# Replacing a structured continuum by a few damped modes

## Premises

I use SI units, angular frequencies and the time dependence $e^{-i\omega t}$.

**Medium.** The structure is linear, local, isotropic and nonmagnetic, with permittivity $\varepsilon(\mathbf r,\omega)$ and $\operatorname{Im}\varepsilon\ge0$ for $\omega>0$. Its Green tensor solves $\nabla\times\nabla\times\mathbf G-(\omega^2/c^2)\varepsilon\mathbf G=\mathbf 1\,\delta(\mathbf r-\mathbf r')$ and decays at infinity, where I allow an infinitesimal absorption. Reciprocity and Green's theorem then give

$$\frac{\omega^2}{c^2}\int d^3r'\,\operatorname{Im}\varepsilon(\mathbf r',\omega)\,\mathbf G(\mathbf r,\mathbf r',\omega)\,\mathbf G^\dagger(\mathbf r,\mathbf r',\omega)=\operatorname{Im}\mathbf G(\mathbf r,\mathbf r,\omega).\tag{1}$$

**Field.** I take the field of macroscopic QED. It is built from bosonic operators $\mathbf f(\mathbf r,\omega)$ of energy $\hbar\omega$, with commutators normalised to delta functions, and its positive-frequency components are

$$\mathbf E(\mathbf r,\omega)=i\sqrt{\frac{\hbar}{\pi\varepsilon_0}}\,\frac{\omega^2}{c^2}\int d^3r'\sqrt{\operatorname{Im}\varepsilon(\mathbf r',\omega)}\;\mathbf G(\mathbf r,\mathbf r',\omega)\,\mathbf f(\mathbf r',\omega).\tag{2}$$

**Emitter.** A two-level emitter with lowering operator $\sigma$ and real transition dipole $\mathbf d$ sits at $\mathbf r_0$ in a loss-free region. Its Hamiltonian $\hat H_e$ is $\hbar\omega_e\sigma^\dagger\sigma$ plus an optional classical drive. I keep the coupling $-\mathbf d\cdot\mathbf E$ in rotating-wave form within a band $0<\omega<\omega_{\max}$, on which the spectral density defined below is integrable. Level shifts from the discarded terms are counted in $\omega_e$.

**Initial state.** At $t=0$ the emitter is in an arbitrary state and the field is in its vacuum.

## Step 1. The field acts through one function

In the interaction picture the coupling is

$$V(t)=\hbar\left[\sigma^\dagger(t)B(t)+\sigma(t)B^\dagger(t)\right],\qquad B(t)=-\frac1\hbar\int_0^{\omega_{\max}}d\omega\,e^{-i\omega t}\,\mathbf d\cdot\mathbf E(\mathbf r_0,\omega).$$

I insert (2) into the commutator of two field components, do the spatial integral with (1), and use $1/(\varepsilon_0c^2)=\mu_0$. This gives

$$\left[\mathbf d\cdot\mathbf E(\mathbf r_0,\omega),\,\mathbf d\cdot\mathbf E^\dagger(\mathbf r_0,\omega')\right]=\hbar^2J(\omega)\,\delta(\omega-\omega'),$$

with the spectral density

$$J(\omega)=\frac{\mu_0\omega^2}{\pi\hbar}\,\mathbf d\cdot\operatorname{Im}\mathbf G(\mathbf r_0,\mathbf r_0,\omega)\cdot\mathbf d.\tag{3}$$

By (1), $J\ge0$. I set $J=0$ outside the band. Since $B$ annihilates the vacuum, the averages $\langle BB\rangle$, $\langle B^\dagger B^\dagger\rangle$ and $\langle B^\dagger B\rangle$ vanish, and the remaining pair average is

$$C(t-t')=\langle B(t)B^\dagger(t')\rangle=\int_{-\infty}^{\infty}d\omega\,J(\omega)\,e^{-i\omega(t-t')}.\tag{4}$$

Now I expand the density operator in the Dyson series and trace out the field. Because $B$ is linear in bosonic operators, Wick's theorem removes the odd orders and turns each even-order vacuum average into a sum of products of $C$.

At order $2n$ the nested commutators give $2^{2n}$ orderings, and the two parts of $V$ give $2^{2n}$ products. Each product has at most $(2n-1)!!$ pairings, each bounded by $C(0)^n$. The ordered times fill a volume $t^{2n}/(2n)!$. The trace norm of this order is therefore at most $[8C(0)t^2]^n/n!$, and the series converges for every $t$.

Hence **two bosonic vacuum environments, linearly coupled in this way and having the same $C(t)$, give the same emitter state at all times**. By (4), the structure acts on the emitter through $J$ alone.

## Step 2. Interacting modes with Lindblad losses

As a second environment I take $N$ modes $a_i$, with a real symmetric frequency matrix $\omega_{ij}$ and a real, nonzero vector $g$ of couplings:

$$\hat H_0=\hat H_e+\hbar\sum_{ij}\omega_{ij}a_i^\dagger a_j+\hbar\sum_ig_i\left(\sigma^\dagger a_i+a_i^\dagger\sigma\right).$$

Each mode leaks at a rate $\kappa_i>0$ into its own flat continuum, which covers the whole real axis:

$$\hat H_{\rm loss}=\hbar\sum_i\int_{-\infty}^{\infty}d\omega\left[\omega\,b_i^\dagger(\omega)b_i(\omega)+i\sqrt{\frac{\kappa_i}{2\pi}}\left(b_i^\dagger(\omega)a_i-a_i^\dagger b_i(\omega)\right)\right].$$

The modes and the continua start empty. The Heisenberg equation $\dot b_i=-i\omega b_i+\sqrt{\kappa_i/2\pi}\,a_i$ can be integrated over time and then over frequency. The frequency integral produces a delta function at the end of the time interval, which counts with weight one half:

$$\int\frac{d\omega}{\sqrt{2\pi}}\,b_i(\omega,t)=b_i^{\rm in}(t)+\frac{\sqrt{\kappa_i}}2a_i(t),\qquad b_i^{\rm in}(t)=\int\frac{d\omega}{\sqrt{2\pi}}\,b_i(\omega,0)e^{-i\omega t}.$$

Substituting this into the equation of any operator $X$ of the emitter and modes, I get

$$\dot X=\frac i\hbar[\hat H_0,X]+\sum_i\frac{\kappa_i}2\left(a_i^\dagger[X,a_i]+[a_i^\dagger,X]a_i\right)+\sum_i\sqrt{\kappa_i}\left(b_i^{{\rm in}\dagger}[X,a_i]+[a_i^\dagger,X]b_i^{\rm in}\right).\tag{5}$$

The last sum has zero average, because $b_i^{\rm in}$ annihilates the initial state. Writing $\langle X\rangle=\operatorname{Tr}(X\rho)$ and using the cyclic property of the trace, I obtain the Lindblad equation

$$\dot\rho=-\frac i\hbar[\hat H_0,\rho]+\sum_i\kappa_i\left(a_i\rho a_i^\dagger-\tfrac12\{a_i^\dagger a_i,\rho\}\right).\tag{6}$$

No expansion in $g_i$ or $\kappa_i$ was made.

## Step 3. The spectral density of the modes

To apply Step 1, I regard the modes and their continua together as the environment. Its coupling operator is $B_m=g^Ta$, evolved without the emitter. Equation (5) with $X=a_i$ and the emitter removed reads

$$\dot a_i=-i\sum_jH_{ij}a_j-\sqrt{\kappa_i}\,b_i^{\rm in},\qquad H_{ij}=\omega_{ij}-\frac i2\kappa_i\delta_{ij}.$$

I multiply from the right by $a_l^\dagger(0)$ and average. The input term drops out, since $b_i^{\rm in}$ commutes with $a_l^\dagger(0)$ and annihilates the vacuum. With $\langle a_i(0)a_l^\dagger(0)\rangle=\delta_{il}$ and a stationary vacuum, the correlation is

$$C_m(t)=g^Te^{-iHt}g\quad(t\ge0),\qquad C_m(-t)=C_m(t)^*.\tag{7}$$

Let $K=\operatorname{diag}(\kappa_i)$. An eigenvalue of $H$ with normalised eigenvector $\phi$ has imaginary part $-\phi^\dagger K\phi/2<0$. Thus $C_m$ decays, and $R=(H-\omega)^{-1}$ exists for every real $\omega$. Inverting the Fourier transform (4) gives

$$J_m(\omega)=\frac1\pi\operatorname{Re}\int_0^\infty dt\;g^Te^{-i(H-\omega)t}g=\frac1\pi\operatorname{Re}\left(-i\,g^TRg\right),$$

that is,

$$\boxed{J_m(\omega)=\frac1\pi\,g^T\operatorname{Im}\left[(H-\omega)^{-1}\right]g.}\tag{8}$$

Steps 1 to 3 prove the equivalence: **a vacuum continuum with density (8) on the whole real axis gives the same emitter state as the Lindblad equation (6) with initially empty modes**, for any coupling strength and any drive.

Two properties follow. Setting $t=0$ in (7) gives the sum rule $\int J_m\,d\omega=g^Tg$. The identity $R-R^\dagger=R^\dagger(H^\dagger-H)R=iR^\dagger KR$ gives

$$J_m(\omega)=\frac1{2\pi}\sum_i\kappa_i\left|(Rg)_i\right|^2.\tag{9}$$

Since $Rg\ne0$, $J_m$ is positive at every real frequency, negative ones included. The physical $J$ vanishes outside its band, so a residual $\Delta J=J-J_m$ remains for any choice of mode parameters.

## Step 4. What the residual does to spontaneous decay

I take an undriven emitter that starts excited. The excitation number is conserved, so the interaction-picture state is $u(t)|\text{excited},0\rangle+|\text{ground}\rangle|\varphi(t)\rangle$, with

$$\dot u=-ie^{i\omega_et}\langle0|B(t)|\varphi\rangle,\qquad|\dot\varphi\rangle=-ie^{-i\omega_et}u\,B^\dagger(t)|0\rangle.$$

Eliminating $|\varphi\rangle$ and taking the Laplace transform, marked by a tilde, gives

$$\dot u=-\int_0^tk(t-t')u(t')\,dt',\qquad k(t)=C(t)e^{i\omega_et},\qquad\tilde u(s)=\frac1{s+\tilde k(s)}.\tag{10}$$

By (4), $\operatorname{Re}\tilde k(0^+)=\pi J(\omega_e)$. I define the Markov approximation by replacing $\tilde k(s)$ with $\tilde k(0^+)$. It gives $|u|^2=e^{-\Gamma t}$ with $\Gamma=2\pi J(\omega_e)$.

In (6), the terms $\kappa_ia_i\rho a_i^\dagger$ feed the stationary state with no excitation. The other terms propagate the emitter amplitude $u_m$ and the mode amplitudes $\alpha_i$, so that

$$u_m(t)=\left[e^{-iMt}\right]_{00},\qquad M=\begin{pmatrix}0&g^T\\g&H-\omega_e\end{pmatrix},\tag{11}$$

where the index 0 labels the emitter. Block inversion of $s+iM$ reproduces (10) with $\tilde k_m=g^T[s+i(H-\omega_e)]^{-1}g$, in agreement with (7).

Subtracting the two transforms gives $\tilde u-\tilde u_m=-\tilde u\,(\tilde k-\tilde k_m)\,\tilde u_m$. With $\nu=\omega-\omega_e$, the convolution theorem turns this into

$$u(t)-u_m(t)=-\int_0^tdt'\,u(t-t')\int d\omega\,\Delta J(\omega)F(\nu,t'),$$

$$F(\nu,t)=\int_0^te^{-i\nu(t-t')}u_m(t')\,dt'=\frac1{i\nu}\left[u_m(t)-e^{-i\nu t}-\int_0^te^{-i\nu(t-t')}\dot u_m(t')\,dt'\right].$$

The second form follows by integration by parts. The norm of the amplitudes cannot grow, so $|u|\le1$, $|u_m|\le1$ and $|\dot u_m|=|g^T\alpha|\le|g|$. The two forms then give $|F|\le t$ and $|F|\le(2+|g|t)/|\nu|$. Integrating these over time, I find

$$|u(t)-u_m(t)|\le\int d\omega\,|\Delta J(\omega)|\,\min\left\{\frac{t^2}2,\;\frac{2t+|g|t^2/2}{|\omega-\omega_e|}\right\}.\tag{12}$$

## Step 5. One Lorentzian is one damped mode

I write $\omega_j=\omega_{jj}$. For $N=1$, equations (7) and (8) become

$$J_1(\omega)=\frac{g_1^2}\pi\,\frac{\kappa_1/2}{(\omega-\omega_1)^2+\kappa_1^2/4},\qquad C_m(t)=g_1^2e^{-i\omega_1t-\kappa_1|t|/2}.$$

A Lorentzian on the whole real axis is therefore equivalent to a single damped mode, the pseudomode. Its centre is the mode frequency, its full width at half maximum is the loss rate, and its area is $g_1^2$.

For $\omega_e=\omega_1$, differentiating (10) gives $\ddot u+(\kappa_1/2)\dot u+g_1^2u=0$, with $u(0)=1$ and $\dot u(0)=0$. The solution is

$$u=e^{-\kappa_1t/4}\left(\cos\Lambda t+\frac{\kappa_1}{4\Lambda}\sin\Lambda t\right),\qquad\Lambda=\sqrt{g_1^2-\kappa_1^2/16},$$

which oscillates when $|g_1|>\kappa_1/4$.

## Step 6. Two coupled modes give a Fano dip

For $N=2$ I set $v=\omega_{12}$, $z_j=\omega_j-\omega-i\kappa_j/2$ and $D=z_1z_2-v^2$, and I take $g_1\ne0$. Inverting the matrix gives $Rg=(g_1z_2-vg_2,\;g_2z_1-vg_1)^T/D$, so (9) becomes

$$J_m=\frac{\kappa_1|g_1z_2-vg_2|^2+\kappa_2|g_2z_1-vg_1|^2}{2\pi|D|^2}.\tag{13}$$

For $v=0$ this is a sum of two positive Lorentzians, which lies above $J_1$. A dip below $J_1$ thus requires coupling between the modes.

For $v\ne0$ and $\kappa_2\to0$, the numerator becomes $\kappa_1g_1^2(\omega-\omega_0)^2$, with

$$\omega_0=\omega_2-vg_2/g_1.$$

The denominator factorises through $D=-z_1(\omega-\omega_2-S+iW/2)$, where

$$S=-\frac{v^2(\omega_1-\omega)}{|z_1|^2},\qquad W=\frac{v^2\kappa_1}{|z_1|^2}$$

are the shift and width that mode 2 acquires from mode 1. Since $J_1=g_1^2\kappa_1/(2\pi|z_1|^2)$, I arrive at

$$J_m=J_1\,\frac{(x+q)^2}{1+x^2},\qquad x=\frac{2(\omega-\omega_2-S)}W,\qquad q=\frac{2(\omega_2+S-\omega_0)}W.\tag{14}$$

This is a Fano profile with frequency-dependent $S$, $W$ and $q$. It vanishes at $\omega_0$, where the two contributions to the amplitude $(Rg)_1$ of the lossy mode cancel.

For $\kappa_2>0$ the density stays positive, by (9). In the case $g_2=0$ and $\omega=\omega_1=\omega_2$, equation (13) gives $J_m/J_1=1/[1+4v^2/(\kappa_1\kappa_2)]$.

## Illustration: a gold bowtie on a silicon photonic-crystal cavity

I model the bowtie as mode 1 and the cavity as mode 2. All mode parameters are assumed, so the results belong to this model. I place the cavity mode below the compiled silicon band gap of 1.12 eV (300 K; Wing 2021).

| Assumed mode | $\hbar\omega_j$ (meV) | $\hbar\kappa_j$ (meV) | $\hbar g_j$ (meV) |
|---|---|---|---|
| Bowtie | 900 | 100 | 2 |
| Cavity | 800 | 0.1 | 0.05 |

The assumed mode coupling is $\hbar v=$ 10 meV. At $\omega=\omega_2$ the parameters of (14) are $\hbar S=$ −0.800 meV, $\hbar W=$ 0.800 meV and $q=$ −1.38. The zero for a lossless cavity lies at $\hbar(\omega_0-\omega_2)=$ −0.250 meV.

Keeping the cavity loss, I locate the maximum and the minimum of (13) near $\omega_2$ and tune the emitter to each in turn. I evaluate $\Gamma=2\pi J_m(\omega_e)$ and the population from (11) at $t=$ 10 ps. For the last column I take a continuum that equals $J_m$ up to an assumed $\hbar\omega_{\max}=$ 2 eV and vanishes above it and at negative frequencies. I evaluate (12) with the second entry of the minimum.

| Tuning | $\hbar(\omega_e-\omega_2)$ (meV) | $J_m/J_1$ | $1/\Gamma$ (ps) | $e^{-\Gamma t}$ | $\lvert u_m\rvert^2$ | Bound on $\lvert u-u_m\rvert$ |
|---|---|---|---|---|---|---|
| Maximum | −1.11 | 2.70 | 7.74 | 0.275 | 0.290 | 0.0176 |
| Minimum | −0.181 | 0.111 | 185 | 0.947 | 0.890 | 0.0176 |

Retuning the emitter by 0.931 meV lowers $\Gamma$ by a factor of 23.9. With $v=0$, the ratio $J_m/J_1$ at the frequency of the minimum would be 1.22, so the suppression below the bare bowtie value comes from the mode coupling.

Compared with the Fano profile (14) of a lossless cavity, the density (13) with $\hbar\kappa_2=$ 0.1 meV has a lower peak and a shallower dip. I plot both relative to the bare bowtie density $J_1$, with all other mode parameters at their assumed values, and mark the two tunings of the emitter. The lossless profile vanishes at $\hbar(\omega_0-\omega_2)=$ −0.250 meV, whereas the cavity loss leaves a minimum of $J_m/J_1=$ 0.111 at −0.181 meV.

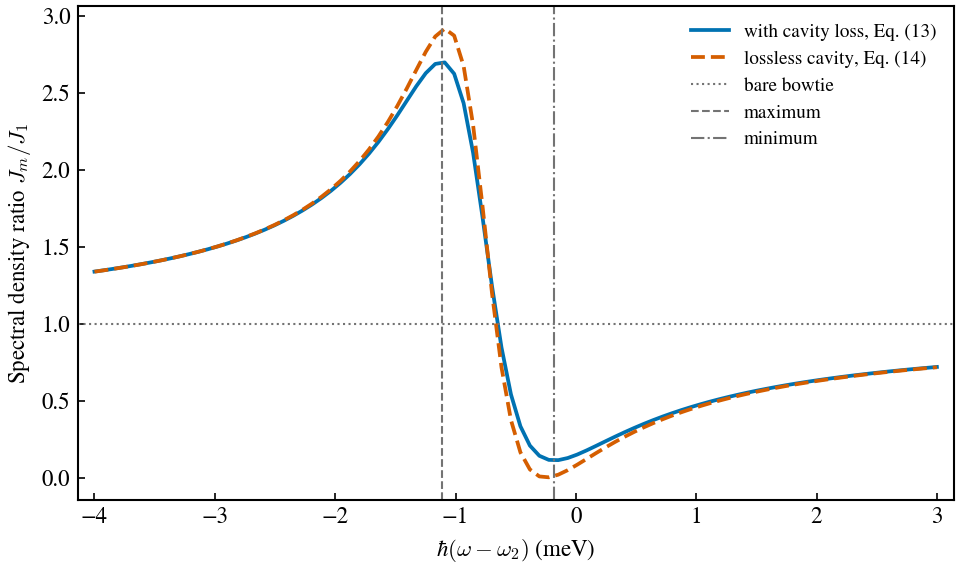

Each population of the band-limited continuum differs from $|u_m|^2$ by at most twice the tabulated bound. These two allowances add up to 0.070, less than the population difference of 0.60 between the tunings. The larger surviving population at the Fano dip, obtained from a $3\times3$ matrix, therefore also holds for the continuum restricted to positive frequencies within the band.